# Two-thirds power law with a rolling threshold for a soft pad

I want the removal rate $RR$, the mean thickness a wafer loses per unit time, as a function of the nominal pressure $P$ (load divided by wafer area) and the sliding speed $V$ between pad and wafer. I take $P$ and $V$ to be uniform over the wafer and constant in time. My route is to find the pressure under one pad asperity, decide where in that contact the abrasive particles slide, and count them.

## Premises

1. **Pad.** The pad carries $n$ asperities per unit nominal area. They have equal heights and spherical tips of radius $R$, and they deform independently. The pad is linearly elastic, with Young's modulus $E$, Poisson's ratio $\nu$ and contact modulus $E^*=E/(1-\nu^2)$. By a soft pad I mean that the wafer is treated as rigid and flat.
2. **Load.** The asperities carry the whole load and the slurry liquid carries none. I compute the normal pressure as for a frictionless contact without adhesion. The contact radius $a$ is small compared with $R$ and with the asperity spacing $n^{-1/2}$.
3. **Abrasive.** Spheres of diameter $d$ are embedded in the pad, with a fixed number $\sigma$ per unit area of real contact. They are sparse, and small compared with the zones of the contact, so I treat them as a continuous density that leaves the pressure unchanged. A particle at local pressure $p$ bears the normal force $N=p\,\pi d^2/4$.
4. **Removal.** A particle locked in the pad slides over the wafer at speed $V$ and cuts a track of mean cross-section $A_g$, independent of its load. It removes the volume $A_gV$ per unit time and feels the drag $f=\tau A_g$, where $\tau$ is a constant cutting stress of the wafer surface. A rolling particle removes nothing, and I include no etching apart from this removal.
5. **Rolling.** The pad holds each particle against translation by a tangential force acting at the point opposite the wafer. It resists the particle's rotation with a couple of at most $\ell N$, where the length $\ell$ is a constant.

## Step 1: pressure under one asperity

Let $r$ be the distance from the axis of an asperity and $\delta$ the distance by which the wafer has advanced beyond first touch. For $a\ll R$ the tip is the paraboloid $r^2/2R$ and responds as an elastic half-space. With $u(r)$ the surface displacement, counted positive into the pad, the gap between pad and wafer is

$$g(r)=\frac{r^2}{2R}-\delta+u(r).$$

I need $g=0$ with a compressive pressure inside the contact, and $g>0$ with zero pressure outside it. I try the Hertz form

$$p(r)=k\sqrt{a^2-r^2},\qquad r\le a,$$

with $k$ to be determined. By Boussinesq's solution for a half-space, a normal point force $dF$ displaces the surface at distance $\rho$ by $dF/(\pi E^*\rho)$. In polar coordinates $(\rho,\psi)$ centred on the point of observation, the area element $\rho\,d\rho\,d\psi$ cancels the factor $1/\rho$. What remains is the integral of $p$ along each straight line through that point.

On such a line I let $\rho$ take both signs. The squared distance from the axis is $r^2+\rho^2+2r\rho\cos\psi$. With $t=\rho+r\cos\psi$ and $b^2=a^2-r^2\sin^2\psi$, the pressure is $k\sqrt{b^2-t^2}$, and its integral from $t=-b$ to $b$ is $k\pi b^2/2$. For $r\le a$ every line crosses the contact, so

$$u(r)=\frac{k}{2E^*}\int_0^\pi\left(a^2-r^2\sin^2\psi\right)d\psi=\frac{\pi k}{4E^*}\left(2a^2-r^2\right).$$

Setting $g=0$ and matching the terms in $r^2$ and the constant terms gives $k=2E^*/(\pi R)$ and $\delta=a^2/R$. Hence

$$p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}. \tag{1}$$

To check the outside, I write $r=a/\cos\theta$ with $0<\theta<\pi/2$. The lines that cross the contact now have $|\psi|<\pi/2-\theta$, and the same integrand over this range gives

$$g=\frac{a^2}{\pi R}\left(\theta\tan^2\theta+\tan\theta-\theta\right).$$

This is positive because $\tan\theta>\theta$, so (1) meets all the contact conditions. Its prefactor does not contain the load, which enters through $a$.

## Step 2: real contact area

The force on one asperity is

$$F=\int_0^a p(r)\,2\pi r\,dr=\frac{2\pi k a^3}{3}=\frac{4E^*a^3}{3R}.$$

Equal heights make all asperities share the load equally, so $F=P/n$ and

$$a=\left(\frac{3RP}{4nE^*}\right)^{1/3}. \tag{2}$$

The fraction of the nominal area in real contact is then

$$\phi=n\pi a^2=\pi n^{1/3}\left(\frac{3R}{4E^*}\right)^{2/3}P^{2/3}. \tag{3}$$

The exponent $2/3$ arises because the number of contacts is fixed, while the area of each grows as $a^2$ and its force as $a^3$.

## Step 3: when a particle slides

Suppose a particle is locked in the pad. The wafer pulls on it with the drag $f$, and force balance requires an equal and opposite force from the pad. By premise 5 the two forces act a distance $d$ apart, so they form a couple $fd$. The particle stays locked if the pad can supply this couple:

$$\ell\,\frac{\pi d^2}{4}\,p\ \ge\ \tau A_g d.$$

Otherwise it rolls. Sliding therefore requires the local pressure to reach

$$p_c=\frac{4\tau A_g}{\pi\ell d}, \tag{4}$$

which depends on neither $P$ nor $V$.

## Step 4: the area to be subtracted

The pressure (1) falls from its peak $p_0=2E^*a/(\pi R)$ on the axis to zero at the rim. Squaring the condition $p(r)\ge p_c$ turns it into

$$r^2\le a^2-a_t^2,\qquad a_t=\frac{\pi R\,p_c}{2E^*}. \tag{5}$$

For $a<a_t$ no point satisfies it, and every particle rolls. For $a>a_t$ the particles slide in a central disc of radius $r_s=\sqrt{a^2-a_t^2}$ and roll in the ring around it. The area of that ring is

$$\pi a^2-\pi r_s^2=\pi a_t^2.$$

This is the key step: **the rolling ring has the same area at every load above threshold.** As the load rises, the ring moves outward and narrows. Its area stays equal to that of the whole contact at the moment when sliding first begins.

The threshold $P_t$ is the nominal pressure at which $a=a_t$. From (2) and (5),

$$P_t=\frac{4nE^*a_t^3}{3R}=\frac{\pi^3nR^2p_c^3}{6E^{*2}}. \tag{6}$$

Since $n\pi a_t^2$ is the value of (3) at $P_t$, the fraction of the nominal area on which particles slide is

$$\phi_s=n\pi\left(a^2-a_t^2\right)=\pi n^{1/3}\left(\frac{3R}{4E^*}\right)^{2/3}\left(P^{2/3}-P_t^{2/3}\right).$$

## Step 5: the removal rate

A nominal area $A$ holds $\sigma\phi_sA$ sliding particles, each removing the volume $A_gV$ per unit time. Dividing the total by $A$ gives $RR=\sigma A_gV\phi_s$, that is,

$$\boxed{RR=K(V)\left(P^{2/3}-P_t^{2/3}\right)\quad\text{for }P>P_t} \tag{7}$$

and $RR=0$ for $P\le P_t$, with

$$K(V)=\pi\sigma A_gV\,n^{1/3}\left(\frac{3R}{4E^*}\right)^{2/3}. \tag{8}$$

The law holds under premises 1 to 5. The coefficient $K$ is linear in $V$ because I took $\sigma$ and $A_g$ to be constants.

## Consequences

**Onset.** The sliding disc grows from zero area, so the rate is continuous at $P_t$. It starts with the finite slope $\tfrac23KP_t^{-1/3}$. A plot of $RR$ against $P^{2/3}$ is a straight line of slope $K$ that meets the axis at $P_t^{2/3}$.

**Local exponent.** Differentiating (7) gives

$$m=\frac{d\ln RR}{d\ln P}=\frac{2/3}{1-(P_t/P)^{2/3}}. \tag{9}$$

This falls with increasing pressure toward $2/3$ and passes through 1 at $P^*=3^{3/2}P_t$. The apparent Preston coefficient, defined as $RR/(PV)$, has logarithmic slope $m-1$ and therefore peaks at $P^*$.

**Pad modulus.** With the other parameters fixed, $K\propto(E^*)^{-2/3}$ and $P_t\propto(E^*)^{-2}$. A softer pad spreads the load over more area, which raises $K$. It also lowers the peak contact pressure, which raises the threshold.

## Numerical illustration: a model of GaAs on a soft pad

I model a GaAs wafer polished at the low pressure $P$ = 5 kPa and the speed $V$ = 0.5 m/s. All parameters in the table are assumed, so the results belong to this model and are not measured properties of GaAs or of a pad.

| Assumed parameter | Value |
|---|---|
| Contact modulus $E^*$ | 10 MPa |
| Tip radius $R$ | 50 µm |
| Asperity density $n$ | 200 mm⁻² |
| Particle diameter $d$ | 50 nm |
| Particle density in contact $\sigma$ | 5 µm⁻² |
| Rolling-resistance length $\ell$ | 5 nm |
| Mean track cross-section $A_g$ | 0.2 nm² |
| Cutting stress $\tau$ | 400 MPa |

Equation (4) gives a critical local pressure of 0.407 MPa. By (5) the threshold contact radius is 3.20 µm, and by (6) the threshold pressure is $P_t$ = 1.75 kPa.

At the working pressure, (2) gives a contact radius of 4.54 µm. The peak pressure is 0.578 MPa, which exceeds $p_c$, and the sliding disc has a radius of 3.22 µm. Real contact covers 1.30 % of the nominal area and the sliding discs cover 0.653 %, so about half of the particles in contact roll.

The ratios that the premises take to be small are $a/R$ = 0.091, the contact diameter over the asperity spacing $2a\sqrt n$ = 0.13, the particle diameter over the ring width $d/(a-r_s)$ = 0.038, and the particle coverage $\sigma\pi d^2/4$ = 0.0098.

Equation (8) gives $K$ = 2.22 nm s⁻¹ kPa$^{-2/3}$. If every particle in contact slid, the rate would be $KP^{2/3}$ = 6.48 nm/s. The rolling rings subtract $KP_t^{2/3}$ = 3.22 nm/s, which leaves

**$RR$ = 3.27 nm/s.**

The working pressure lies below $P^*$ = 9.08 kPa, and (9) gives a local exponent of $m$ = 1.32. At this low pressure the model's rate thus rises faster than in proportion to $P$, although its contact area grows as $P^{2/3}$.

The plot below shows the rate (7) against $P$ at $V$ = 0.5 m/s with the parameters of the table, together with the rate $KP^{2/3}$ that would result if every particle in contact slid. The rate is zero up to $P_t$ = 1.75 kPa and then runs below $KP^{2/3}$ by the constant 3.22 nm/s, because the rolling rings keep their area. A straight line through the origin touches the curve at $P^*$ = 9.08 kPa, where the apparent Preston coefficient peaks, and around this pressure the rate is nearly proportional to $P$.

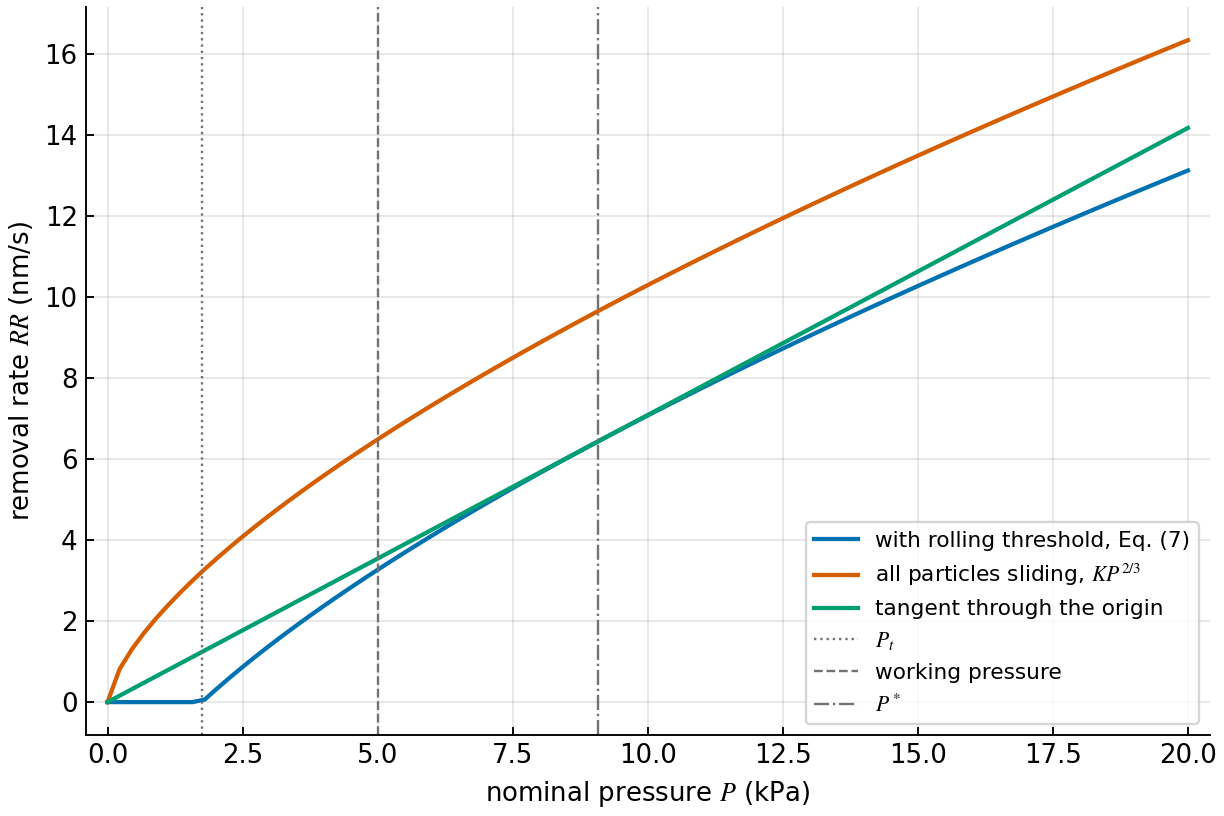

